## Least conversion loss of a pumped channel with a shorted image

### Question

A field-effect transistor has no drain bias, and a local oscillator drives its gate. The channel then acts as a conductance $g(t)$ that varies periodically. I feed a signal at 5 GHz into the drain and take the intermediate frequency from the same terminal through filters. Every other sideband, the image included, is short-circuited at the channel.

What is the least conversion loss I can reach by choosing the source and load admittances? Does it depend on the size of the conductance, or on the shape of its waveform? And what terminations do I need?

### Answer

Write the conductance as

$$g(t)=\sum_{n=-\infty}^{\infty} g_n e^{jn\omega_p t},\qquad g_{-n}=g_n^*,$$

where $\omega_p$ is the pump frequency. With this convention the fundamental part of $g(t)$ is $2g_1\cos\omega_p t$ for real $g_1$. The least loss is

$$L_{\min}=\frac{1+s}{1-s},\qquad s=\sqrt{1-\left(\frac{g_1}{g_0}\right)^2},$$

and it is reached when source and load are both real conductances equal to $g_0s$. The loss depends on the ratio $g_1/g_0$, so scaling the whole waveform changes the terminations but leaves the loss as it was.

#### Premises

1. The channel is memoryless and linear in the small drain voltage: $i(t)=g(t)\,v(t)$, with $g(t)\ge 0$, and $g(t)>0$ during a finite part of each cycle.
2. The signal is at $\omega_s=\omega_p+\omega_i$ and the output at $\omega_i>0$. The voltage $v(t)$ is zero at all other frequencies.
3. $2\omega_i$ is not an integer multiple of $\omega_p$, so different sidebands do not coincide.
4. Source and load are passive, with admittances $Y_S=G_S+jB_S$ and $Y_L=G_L+jB_L$, where $G_S,G_L>0$.
5. $g_1\neq0$. A shift of the time origin changes the phase of $g_1$, so I take $g_1$ real and positive.

Phasors are peak amplitudes, so a port takes in the power $\tfrac12\mathrm{Re}(VI^*)$. Conversion loss $L$ is the available power of the source divided by the power delivered to the load.

The premise $g(t)\ge0$ also bounds $g_1$. Averaging over one pump period $T$ gives

$$g_0-g_1=\frac1T\int_0^T g(t)\,(1-\cos\omega_pt)\,dt>0,$$

hence $0<g_1<g_0$ and $0<s<1$.

#### Step 1: the mixer as a two-port

Insert

$$v(t)=\mathrm{Re}\left[V_se^{j\omega_st}+V_ie^{j\omega_it}\right]$$

into $i=gv$. The mean conductance $g_0$ leaves each frequency in place. The term $g_1e^{j\omega_pt}$ raises $\omega_i$ to $\omega_s$, and $g_{-1}e^{-j\omega_pt}$ lowers $\omega_s$ to $\omega_i$. By premise 3 no other product falls on these two frequencies. Therefore

$$I_s=g_0V_s+g_1V_i,\qquad I_i=g_1V_s+g_0V_i. \tag{1}$$

Currents at the other sidebands flow through short circuits. Since their voltages are zero, they carry no power.

#### Step 2: split the loss into two factors

The load imposes $I_i=-Y_LV_i$. The second equation of (1) then gives

$$V_s=-\frac{g_0+Y_L}{g_1}V_i, \tag{2}$$

and the first gives the input admittance

$$Y_{in}=\frac{I_s}{V_s}=g_0-\frac{g_1^2}{g_0+Y_L}=G_{in}+jB_{in}. \tag{3}$$

Its real part is

$$G_{in}=g_0-\frac{g_1^2(g_0+G_L)}{(g_0+G_L)^2+B_L^2}\ \ge\ g_0-\frac{g_1^2}{g_0+G_L}>0.$$

Let $P_{av}$ be the available source power, $P_{in}$ the power entering the signal port, and $P_L$ the power in the load. Then

$$L=\frac{P_{av}}{P_{in}}\cdot\frac{P_{in}}{P_L}.$$

The second factor does not depend on the source, which allows the two factors to be minimised in turn.

#### Step 3: the source factor

For a source current $J$ in parallel with $Y_S$, the available power is $|J|^2/(8G_S)$. The port voltage is $J/(Y_S+Y_{in})$, so

$$\frac{P_{av}}{P_{in}}=\frac{|Y_S+Y_{in}|^2}{4G_SG_{in}}
=1+\frac{(G_S-G_{in})^2+(B_S+B_{in})^2}{4G_SG_{in}}\ge1. \tag{4}$$

Equality holds exactly when $Y_S=Y_{in}^*$. Because $G_{in}>0$, a passive source can meet this condition for every permitted load.

#### Step 4: the load factor

From (2) and the real part of (3),

$$\frac{P_{in}}{P_L}=\frac{G_{in}|V_s|^2}{G_L|V_i|^2}
=\frac{g_0\left[(g_0+G_L)^2+B_L^2\right]-g_1^2(g_0+G_L)}{g_1^2G_L}. \tag{5}$$

The susceptance enters through the non-negative term $g_0B_L^2$, so the minimum requires $B_L=0$. Now set $G_L=xg_0$ and use $g_1^2=g_0^2(1-s^2)$:

$$\frac{P_{in}}{P_L}=\frac{(1+x)(x+s^2)}{(1-s^2)x}
=\frac{1}{1-s^2}\left[x+\frac{s^2}{x}+1+s^2\right].$$

Completing the square gives

$$\frac{P_{in}}{P_L}=\frac{1}{1-s^2}\left[\left(\sqrt{x}-\frac{s}{\sqrt{x}}\right)^2+(1+s)^2\right]. \tag{6}$$

The squared term vanishes at $x=s$ and is positive for every other $x>0$. This is therefore the global minimum, at $G_L=g_0s$:

$$\left(\frac{P_{in}}{P_L}\right)_{\min}=\frac{(1+s)^2}{(1-s)(1+s)}=\frac{1+s}{1-s}.$$

#### Step 5: the matching source

Put $Y_L=g_0s$ into (3):

$$Y_{in}=g_0-\frac{g_0(1-s^2)}{1+s}=g_0-g_0(1-s)=g_0s.$$

The conjugate match is thus $Y_S=g_0s$. Both factors reach their minima together, so

$$\boxed{L_{\min}=\frac{1+s}{1-s},\qquad Y_S=Y_L=g_0s.}$$

#### Where the lost power goes

At the optimum the source delivers all its available power to the channel. The fraction $1/L_{\min}=(1-s)/(1+s)$ reaches the load. The remaining fraction,

$$1-\frac{1-s}{1+s}=\frac{2s}{1+s},$$

is absorbed in the channel at the signal and intermediate frequencies. None goes to the image, because the image voltage is zero. As $g_1/g_0$ rises towards 1, $s$ falls towards 0 and the loss factor tends to 1.

#### Numerical illustration: a cold transistor at 5 GHz

Take an intermediate frequency of 0.1 GHz. The pump is then at 4.9 GHz and the shorted image at 4.8 GHz. Twice the intermediate frequency is less than the pump frequency, so premise 3 holds.

For the channel I use a model without capacitances or series resistances. With gate-source voltage $v_G$, threshold $V_T$ and drain-source voltage $v$,

$$i=\kappa\left[(v_G-V_T)v-\tfrac12v^2\right]\quad(v_G>V_T),\qquad i=0\quad(v_G\le V_T).$$

To first order in $v$, the conductance is $\kappa(v_G-V_T)$ above threshold and zero below. The gate is biased at threshold and pumped with amplitude $V_p$, so $v_G=V_T+V_p\cos\omega_pt$. Hence

$$g(t)=g_{m}\max(\cos\omega_pt,0),\qquad g_m=\kappa V_p.$$

With $\theta=\omega_pt$, the two coefficients are

$$g_0=\frac{g_m}{2\pi}\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=\frac{g_m}{\pi},\qquad
g_1=\frac{g_m}{2\pi}\int_{-\pi/2}^{\pi/2}\cos^2\theta\,d\theta=\frac{g_m}{4}.$$

Their ratio is $g_1/g_0=\pi/4$, whatever the values of $\kappa$ and $V_p$.

For an assumed $\kappa$ of 50 mA/V² and a pump amplitude of 0.8 V, the model gives:

| Quantity | Value |
|---|---|
| Peak conductance $g_m$ | 40 mS |
| Mean conductance $g_0$ | 12.7 mS |
| Coefficient $g_1$ | 10 mS |
| $s$ | 0.619 |
| Optimum terminations $g_0s$ | 7.88 mS, or 127 Ω |
| Least loss factor $L_{\min}$ | 4.25 |
| Least loss, $10\log_{10}L_{\min}$ | 6.28 dB |

Thus 23.5 % of the available signal power reaches the load, and 76.5 % is absorbed in the channel.

If both terminations are instead 50 Ω, the product of (4) and (5) gives a loss of 7.71 dB. Transforming both ports to the optimum resistance with lossless networks, while keeping the other sidebands shorted, recovers the difference of 1.42 dB.

Does a stronger pump lower the least loss, or does it only change the terminations that reach it? The plot shows the loss for equal resistances at both ports and three pump amplitudes, with $\kappa$ held at 50 mA/V² and the other sidebands shorted. All three curves come down to the same 6.28 dB, but the minimum moves from 254 Ω through 127 Ω to 63.4 Ω as $V_p$ doubles from curve to curve.

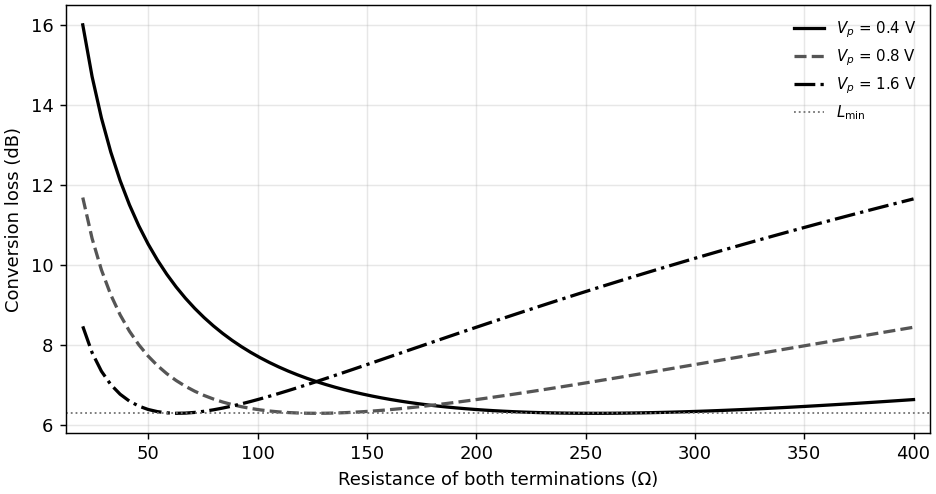

